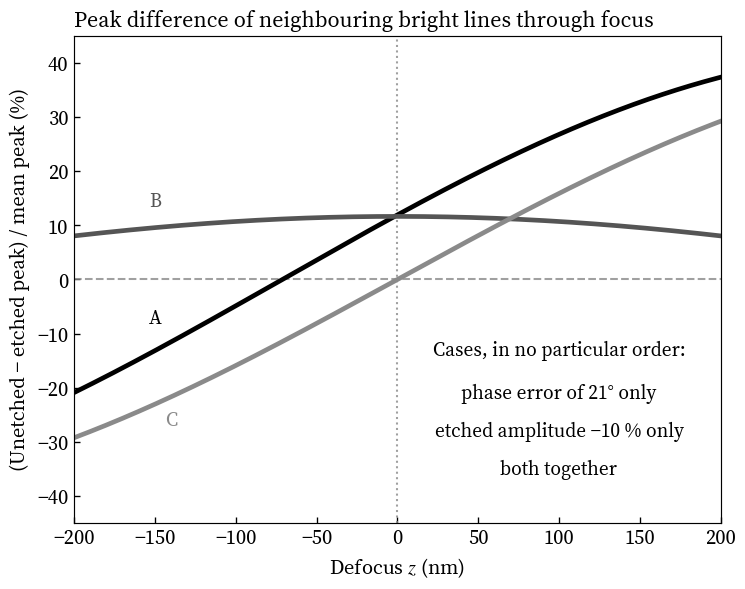

Chip makers draw fine lines with light shone through a mask, here a row of slits. Every second slit is etched into the glass so that its light emerges half a cycle out of step with its neighbour's. Where light from the two overlaps midway, it cancels, and a dark gap keeps the bright lines apart. The figure asks how evenly matched two neighbouring bright lines are when the etching goes slightly wrong. It comes from a simple wave calculation that treats the mask as perfectly thin, for ultraviolet light of 193 nm and bright lines 200 nm apart.

**The dashed line** is the goal: both lines equally bright. Above it, the line from the unetched slit wins; below it, the etched one does.

**The dotted line** marks sharp focus. Moving left or right means looking at the image a little before or beyond it.

With a perfect mask, the light heading straight on cancels completely, and two slanted beams make the whole pattern. Their combined wave swings up at one bright line while it swings down at the next. Any mismatch between the slits leaves some straight-going light, which swings the same way at both lines. It can therefore help one line and hinder the other. Whether it does depends on its timing.

**Curve B** is a timing that works at focus. It is nearly flat, and its left half mirrors its right. This is the dimmer etched slit: the leftover light swings in step with one line and against the other, so the imbalance is greatest at focus, and refocusing never removes it within the range drawn.

**Curve C** passes through the centre of the plot and changes sign there. This is the phase error, from a trench etched too shallow. Its leftover light runs a quarter of a cycle out of step with the slanted beams, reaching its crest just as they pass through zero. At focus it favours neither line. But along the viewing direction, a straight beam goes through its cycles faster than a slanted one. Away from focus the timing slips, and one line gains. On the other side of focus it slips the opposite way, and the other line gains.

**Curve A** has both faults. At the dotted line it meets B, so a check made only at sharp focus would hardly notice the phase error. The rest of the curve gives it away.

In fact, A alone is enough to separate the two faults. Read it at equal distances on either side of focus, say 100 nm. On the right it stands near 27 %, on the left near −5 %. The part that is the same on both sides is the average:

$$\frac{27+(-5)}{2}=11\ \%$$

The part that changes sign is half the difference:

$$\frac{27-(-5)}{2}=16\ \%$$

Now compare these with the heights of B and C at +100 nm. You have recovered each fault's share from a curve that contains both. The shares add almost perfectly because the leftover light is weak compared with the beams that make the lines.

**The crossings** hold one more surprise. Find where A cuts the dashed line: there, a mask with two faults prints two equally bright lines. Then find where B and C cross, on the other side of the plot. The two places lie almost equally far from focus.

That is the mirror rule at work. Where B and C cross, the two faults contribute equally. Step to the mirror position on the left, and B's contribution stays as it was while C's changes sign. Equal contributions have become opposite ones, and they cancel.

So a single balanced pair of lines does not certify a good mask; it may only mean that two faults happen to cancel at that focus setting. A sweep through focus tells more. What stays the same on both sides points to unequal brightness of the slits, and what flips points to wrong timing. The direction of the flip even says which way the etching went wrong: a trench too deep by the same amount would turn C upside down.

A real trench is about as deep as the light's wavelength, so the mask is not truly thin. When the light's path through such a mask is calculated in full, the etched slit acts as if it were dimmer than its neighbour, even at exactly the right depth. A real mask can therefore carry some of B's fault before anyone has made an etching error.